# Wigner's theorem on eigenspaces and essential degeneracy

## Statement

Let a finite group $G$ act on a finite-dimensional complex Hilbert space through linear unitary operators $O_R$, with $O_RO_S=O_{RS}$. An operator is called *invariant* if it commutes with every $O_R$. Irreducible representations (irreps) $D^\mu$ are taken over the complex numbers and have dimensions $d_\mu$ and characters $\chi^\mu$. Let $H$ and a perturbation $W$ be Hermitian and invariant, and put $H(\lambda)=H+\lambda W$ with $\lambda$ real. The splitting of a level of $H$ is counted over the range of $\lambda$ in which the eigenvalues arising from it have not met those arising from other levels.

1. Each eigenspace of $H$ carries a unitary representation $D$ of $G$.
2. If $D$ is an irrep $D^\mu$, the degeneracy of the level is $d_\mu$, and no invariant perturbation splits it. Such a degeneracy is called **essential**.
3. If $D$ contains $D^\mu$ with multiplicity $n_\mu$, an invariant perturbation splits the level into at most $N$ levels, where

$$N=\sum_\mu n_\mu,\qquad n_\mu=\frac1{|G|}\sum_{R\in G}\chi^\mu(R)^*\,\chi(R), \tag{1}$$

and $\chi$ is the character of $D$. Some invariant perturbation reaches this bound. A coincidence of several irreps in one level is called **accidental** with respect to $G$.

If $W$ is invariant under a subgroup of $G$, the same statements hold with that subgroup in place of $G$, since $H$ is invariant under it too.

## Proof

**Part 1.** If $H\psi=\varepsilon\psi$, then $HO_R\psi=O_RH\psi=\varepsilon O_R\psi$, so $O_R$ maps the eigenspace into itself. In an orthonormal basis $\psi_i$ of the eigenspace,

$$O_R\psi_j=\sum_i\psi_i\,D_{ij}(R).$$

The product rule of the operators gives $D(R)D(S)=D(RS)$. Each $D(R)$ is unitary because $O_R$ preserves scalar products.

**Parts 2 and 3.** A unitary representation is an orthogonal sum of irreps, and the orthogonality of characters gives their multiplicities as in (1). Let the whole Hilbert space contain $m_\mu$ copies of $D^\mu$. Choose an orthonormal basis $|\mu,a,i\rangle$, where $a=1,\dots,m_\mu$ labels the copy and $i=1,\dots,d_\mu$ the partner within it, such that all copies transform with the same matrices.

The block of $H(\lambda)$ between two copies intertwines their representations. By Schur's lemma it vanishes if they are inequivalent, and it is a multiple of the unit matrix if they have the same matrices. Hence

$$\langle\mu,a,i|H(\lambda)|\nu,b,j\rangle=\delta_{\mu\nu}\,\delta_{ij}\,h^\mu_{ab}(\lambda). \tag{2}$$

Every eigenvalue of the Hermitian $m_\mu\times m_\mu$ matrix $h^\mu(\lambda)$ therefore occurs $d_\mu$ times in the spectrum of $H(\lambda)$.

A level $\varepsilon$ that contains $D^\mu$ with multiplicity $n_\mu$ is an $n_\mu$-fold eigenvalue of $h^\mu(0)$. The eigenvalues of $h^\mu(\lambda)$ are continuous in $\lambda$, so $n_\mu$ branches leave $\varepsilon$, each $d_\mu$-fold. Together they take at most $N$ distinct values. For $N=1$ there is a single $d_\mu$-fold branch, which proves part 2. No expansion in $\lambda$ has been made.

To reach the bound, let $P_1,\dots,P_N$ project onto mutually orthogonal irreducible subspaces of the eigenspace. Each projector is invariant, and $W=\sum_k kP_k$ gives the $N$ levels $\varepsilon+k\lambda$. This completes part 3.

## Model: four bonds around a vacancy

Take a model vacancy in a tetrahedrally bonded semiconductor, with one spinless electron in four orthonormal dangling-bond orbitals $|1\rangle,\dots,|4\rangle$. The orbitals sit on neighbours in the directions $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Each is symmetric about its bond axis, so the 24 operations of $T_d$ act as the 24 permutations of the orbitals, without sign changes.

The orbital energy is the zero of energy, and every pair is coupled by the matrix element $-\gamma$, with $\gamma>0$. With $I$ the unit matrix and $J$ the $4\times4$ matrix of ones,

$$H_0=\gamma\,(I-J).$$

Irreps are written in lower case, and $E$ denotes the identity operation.

### Full symmetry: an essential triplet

*The levels are an $a_1$ singlet at $-3\gamma$ and a $t_2$ triplet at $\gamma$. No $T_d$-invariant perturbation splits the triplet.*

The matrix $J$ has eigenvalue 4 on $(1,1,1,1)/2$ and eigenvalue 0 on the three-dimensional space of vectors whose components sum to zero. This gives the two energies. The character of the four orbitals counts those left in place, and subtracting the singlet leaves the character of the triplet:

| Class | $E$ | $8C_3$ | $3C_2$ | $6S_4$ | $6\sigma_d$ |
|---|---|---|---|---|---|
| Permutation | identity | three-cycle | two swaps | four-cycle | one swap |
| Four orbitals | 4 | 1 | 0 | 0 | 2 |
| Singlet, $a_1$ | 1 | 1 | 1 | 1 | 1 |
| Triplet, $t_2$ | 3 | 0 | −1 | −1 | 1 |

For the triplet, $\sum_R|\chi(R)|^2=9+0+3+6+6=24=|G|$, which is the criterion for irreducibility.

Part 2 can be checked directly. A matrix that commutes with all permutations has equal diagonal elements and equal off-diagonal elements, so $W=pI+qJ$ with real $p$ and $q$. It shifts all three triplet states by $\lambda p$ and the singlet by $\lambda(p+4q)$.

In the limiting case $\gamma=0$ the four states form one level, $a_1\oplus t_2$, with an accidental degeneracy and $N=2$. The same $W$ splits this fourfold level into two levels if $q\ne0$, and no choice of $p$ and $q$ gives more.

### One neighbour changed: $C_{3v}$

*Shifting one orbital energy by $\Delta\neq0$ splits the triplet into a singlet and an essential doublet.*

The Hamiltonian $H_1=H_0+\Delta\,|1\rangle\langle1|$ models a substituted neighbour. It is invariant under the six permutations of orbitals 2, 3 and 4, which form $C_{3v}$. On the classes $(E,2C_3,3\sigma_v)$ the triplet has character $(3,0,1)$, while $a_1$ has $(1,1,1)$ and $e$ has $(2,-1,0)$. Equation (1) gives $t_2\to a_1\oplus e$, so $N=2$.

The $e$ states have no amplitude on orbital 1 and components that sum to zero, so they stay at $\gamma$. The two $a_1$ states $|1\rangle$ and $(|2\rangle+|3\rangle+|4\rangle)/\sqrt3$ give the block of (2):

$$h^{a_1}=\begin{pmatrix}\Delta&-\sqrt3\,\gamma\\-\sqrt3\,\gamma&-2\gamma\end{pmatrix},\qquad \varepsilon_\pm=-\gamma+\frac\Delta2\pm\sqrt{4\gamma^2+\gamma\Delta+\frac{\Delta^2}4}.$$

The branch $\varepsilon_+$ tends to $\gamma$ as $\Delta\to0$. The determinant of $h^{a_1}$ with $\gamma$ subtracted from its diagonal is $-3\gamma\Delta$, so $\varepsilon_+\ne\gamma$ for $\Delta\ne0$ and the bound is reached.

Any further $C_{3v}$-invariant perturbation $W$ acts on both $e$ states as multiplication by $W_{22}-W_{23}$, which leaves the doublet unsplit.

### One coupling changed: $C_{2v}$

*Strengthening one coupling by $u>0$ splits the triplet into three singlets.*

The Hamiltonian $H_2=H_0-u\,(|1\rangle\langle2|+|2\rangle\langle1|)$ is invariant under $C_{2v}=\{E,C_2,\sigma,\sigma'\}$. Here $\sigma$ swaps orbitals 3 and 4, $\sigma'$ swaps 1 and 2, and $C_2=\sigma\sigma'$. In this order of operations, define $b_1$ by the character $(1,-1,1,-1)$ and $b_2$ by $(1,-1,-1,1)$. The triplet has character $(3,-1,1,1)$, so (1) gives $t_2\to a_1\oplus b_1\oplus b_2$ and $N=3$.

The $b_1$ state $(|1\rangle-|2\rangle)/\sqrt2$ has energy $\gamma+u$, and the $b_2$ state $(|3\rangle-|4\rangle)/\sqrt2$ has energy $\gamma$. The $a_1$ states $(|1\rangle+|2\rangle)/\sqrt2$ and $(|3\rangle+|4\rangle)/\sqrt2$ give

$$h^{a_1}=\begin{pmatrix}-\gamma-u&-2\gamma\\-2\gamma&-\gamma\end{pmatrix},\qquad \eta_\pm=-\gamma-\frac u2\pm\sqrt{4\gamma^2+\frac{u^2}4}.$$

The branch $\eta_+$ tends to $\gamma$ as $u\to0$. The square root is smaller than $2\gamma+u/2$, so $\eta_+<\gamma<\gamma+u$ and the three levels are distinct.

The bound need not be reached by a given perturbation: $J$ is also invariant under $C_{2v}$, yet it leaves the triplet intact.

## Numerical comparison

Take the assumed model parameters $\gamma$ = 0.25 eV, $\Delta$ = −0.6 eV and $u$ = 0.3 eV. The closed forms give the following energies in eV, with degeneracies in parentheses.

| Hamiltonian | Group | Lowest level, $a_1$ | Levels arising from the triplet | Number found | Bound $N$ |
|---|---|---|---|---|---|
| $H_0$ | $T_d$ | -0.750 | $t_2$: 0.250 (3) | 1 | 1 |
| $H_1$ | $C_{3v}$ | -0.986 | $a_1$: -0.114 (1); $e$: 0.250 (2) | 2 | 2 |
| $H_2$ | $C_{2v}$ | -0.922 | $a_1$: 0.122 (1); $b_2$: 0.250 (1); $b_1$: 0.550 (1) | 3 | 3 |

In each row the degeneracies equal the dimensions of the irreps. The shift of one orbital, although larger in magnitude than $\gamma$, leaves the $e$ doublet degenerate and places the $a_1$ partner 0.364 eV below it. The change of one coupling spreads the triplet over 0.428 eV and removes its degeneracy completely.

The plot below follows the levels of $H_1$ as the orbital shift $\Delta$ varies at fixed $\gamma$ = 0.25 eV. Both $a_1$ singlets rise with $\Delta$, while the essential $e$ doublet stays unsplit at $\gamma$. The branch $\varepsilon_+$ lies below the doublet for $\Delta<0$ and above it for $\Delta>0$, and meets it only at $\Delta=0$, where the full $T_d$ symmetry restores the $t_2$ triplet.

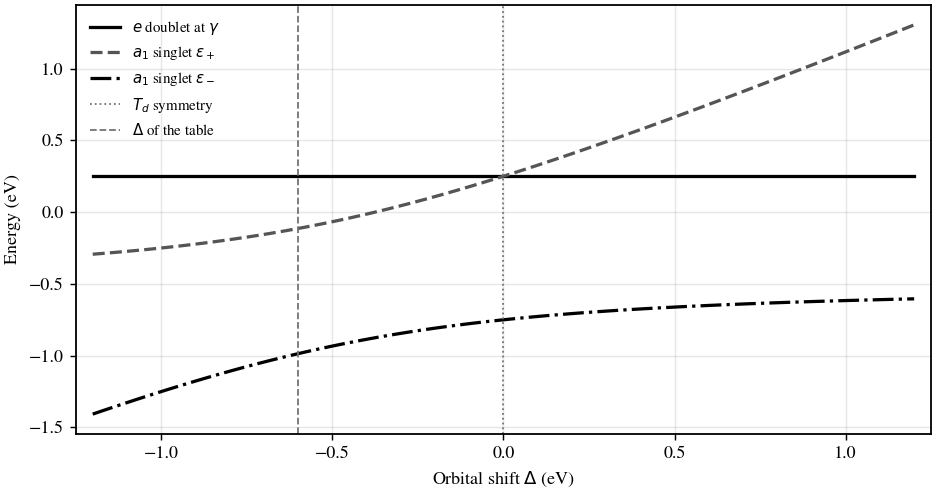

